# Bound light-hole levels in a strained well of finite depth

We obtained the light-hole levels at zero in-plane wave vector by the graphical solution in Fig. 1a. The model is a 12 nm well with rough parameters for strained Ge between SiGe barriers, without electric field. The light-hole mass along the growth axis, $m_l=m_0/21.8$, is taken to be the same in well and barrier. A bound state has wave number $k_z$ inside the well and decay constant $\kappa$ outside. Matching at the walls confines it to one of the two black curves, $u\tan u$ for even states and $-u\cot u$ for odd ones, with $u=k_zL/2$. These curves contain no material parameter. The settings enter only through the radius of the circle

$$u^2+\left(\frac{\kappa L}{2}\right)^2=R^2,\qquad R=\frac{L}{2\hbar}\sqrt{2m_l(V_B-D)},$$

where $L$ is the well width, $V_B$ the barrier height and $D$ the strain offset of the light-hole edge inside the well. Each intersection gives a level at $E=D+\hbar^2k_z^2/2m_l$. Increasing $D$ shrinks the circle. The even curve starts at the origin and is met by every circle, but the odd curve starts at $u=\pi/2$, beyond the reach of the smallest circle drawn. The second level is therefore lost when $R=\pi/2$, that is, when the remaining depth $V_B-D$ has fallen to $\hbar^2\pi^2/2m_lL^2=57$ meV. This is also the ground-state energy between hard walls the same distance apart. The end of the upper black curve in Fig. 1b marks the corresponding offset.

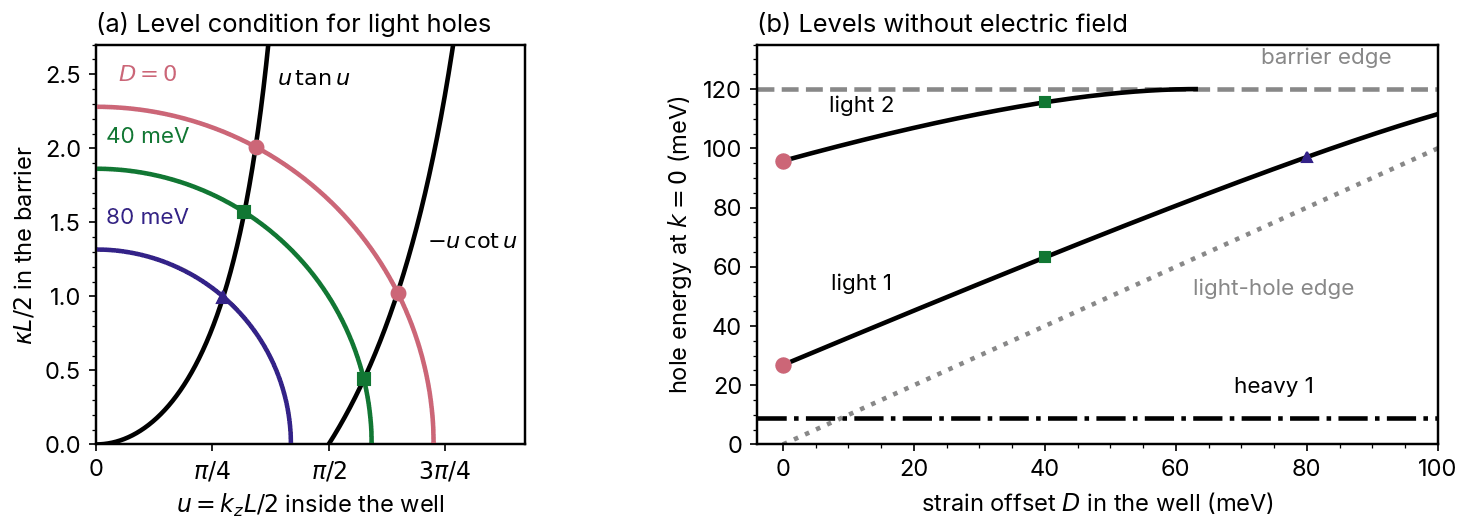

**Figure 1.** Light-hole levels of a 12 nm well with 120 meV barriers, calculated at zero in-plane wave vector and without electric field. **(a)** Matching conditions (black) and circles of constant well depth for three values of the strain offset $D$. Intersections are bound states; the vertical coordinate measures how fast each decays in the barrier. **(b)** Level energies against $D$, with hole energy counted as positive from the heavy-hole edge of the well. Markers correspond to those in (a). Dotted line: light-hole edge in the well; dashed line: barrier edge; dash-dotted line: lowest heavy-hole level, which $D$ does not shift. The offset acts only inside the well.

The slopes in Fig. 1b show where the holes are. Because $D$ acts only inside the well, first-order perturbation theory gives $dE/dD=P_{\rm in}$, the probability of finding the hole there. Between its circle and its square, light 1 rises by about 36 meV for 40 meV of offset, so $P_{\rm in}$ averages 0.9 over this interval. The same reading for light 2 gives only about one half, and the way its curve joins the barrier edge shows what becomes of $P_{\rm in}$ as binding is lost. Panel (a) gives the accompanying length scale. The lower green square lies at $\kappa L/2\approx0.44$, hence $1/\kappa\approx6\ \text{nm}/0.44\approx14$ nm: the amplitude of this state decays over a distance longer than the well is wide. Strain thus spreads the second state far into the barriers before removing it. The other two settings can reverse the loss. At $D=80$ meV the depth is 40 meV, and the circle regains the radius $\pi/2$ if the well is widened to $12\sqrt{57/40}\approx14.3$ nm, or if the barrier is raised to $80+57=137$ meV. Either change brings the second level back to threshold; going slightly further binds it. The two remedies are equivalent in panel (a), where only $R$ counts, but not in energy: the restored level appears at the barrier edge, which stays at 120 meV in the first case and moves up by 17 meV in the second.